# Plan: find where the smooth wavefunction gains a node

Pseudopotentials replace an atom's sharp inner potential with a gentler one. Our test case is the exact 2s state of nonrelativistic hydrogen. Its radial function $u$ is $r$ times the wavefunction, so the area under $u^2$ is the total probability, 1.

The smooth replacement is $w_2=\gamma(w_1+\delta g)$. Here $w_1$ is a node-free first attempt, $\gamma=1.03$ matches its tail to $u$, and $g=r\,e^{-(r/4)^{3.5}}$ (with $r$ in bohr) is a positive bump that alters only the inner part. How negative can $\delta$ become before $w_2$ gains a node?

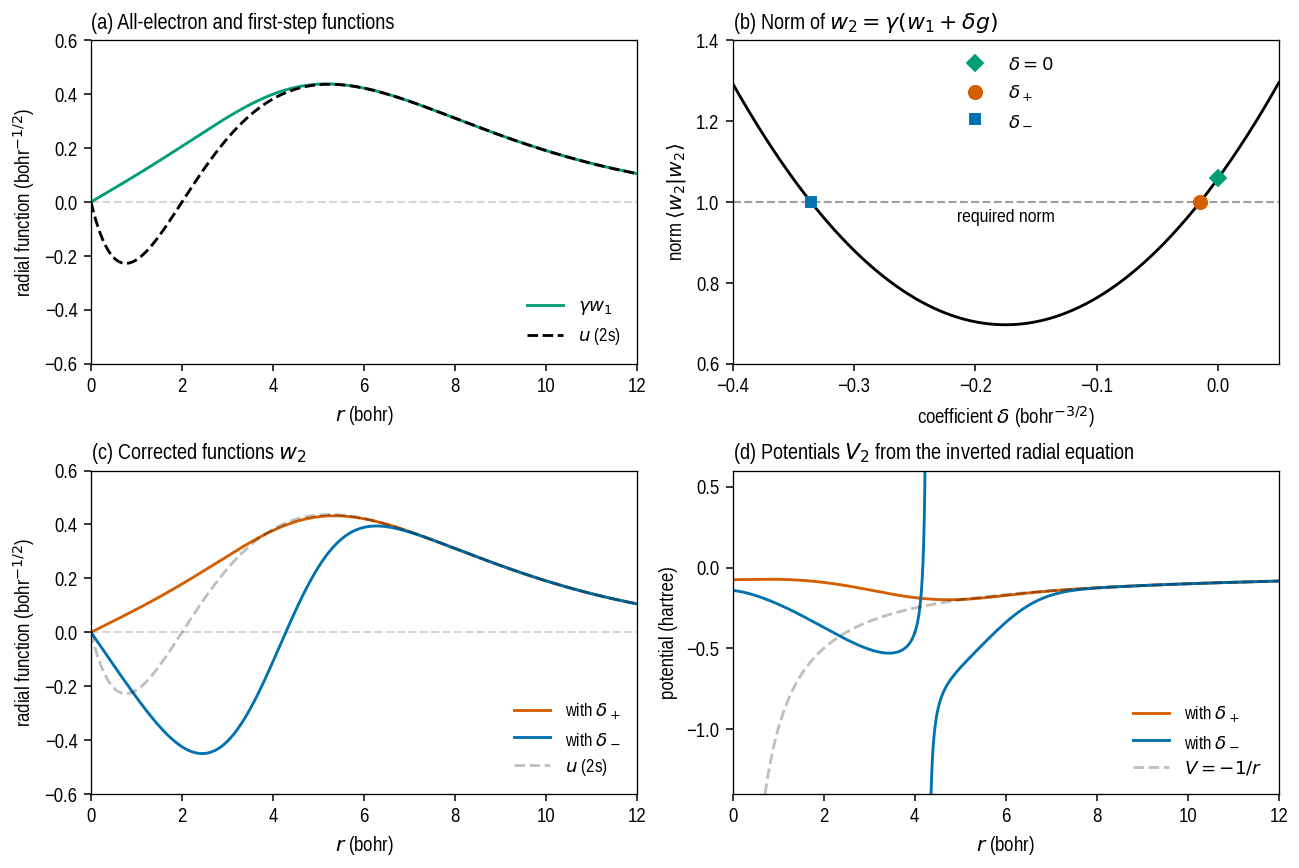

**What each panel adds**

- **(a) The tail.** The green and dashed curves merge on the right but enclose different areas when squared, so the inside needs correcting.
- **(b) The norm.** Two values of $\delta$ give the required norm.
- **(c) The shape.** Only the blue solution crosses zero away from the origin.
- **(d) The consequence.** Look across from that crossing to the same $r$, about 4.3 bohr, in (d). Finding the potential means dividing by $w_2$, and there it diverges.

**Prediction**

In (a), the green curve climbs to about 0.2 at $r=2$ bohr, a starting slope of about 0.1. The correction adds a slope $\gamma\delta$. The total reaches zero at

$$\delta\approx-\frac{0.1}{1.03}\approx-0.10\ \text{bohr}^{-3/2}.$$

Beyond this, $w_2$ starts downwards yet ends with a positive tail, so it must have a node. Find this $\delta$ in (b): the curve has not yet reached its minimum. Lowering the required norm would therefore spoil the right-hand solution before the two solutions merge.

**Next calculation**

1. Keep $w_1$ and $\gamma$ fixed. Step $\delta$ from the orange point to the minimum in (b). These lower norms test the method; they are not other hydrogen states.
2. At each step, record the norm and any node, using a fine grid near $r=0$.
3. If the first node emerges at the origin near the predicted $\delta$, the starting slope is a sufficient warning here. If one appears earlier, farther out, the whole curve must be checked.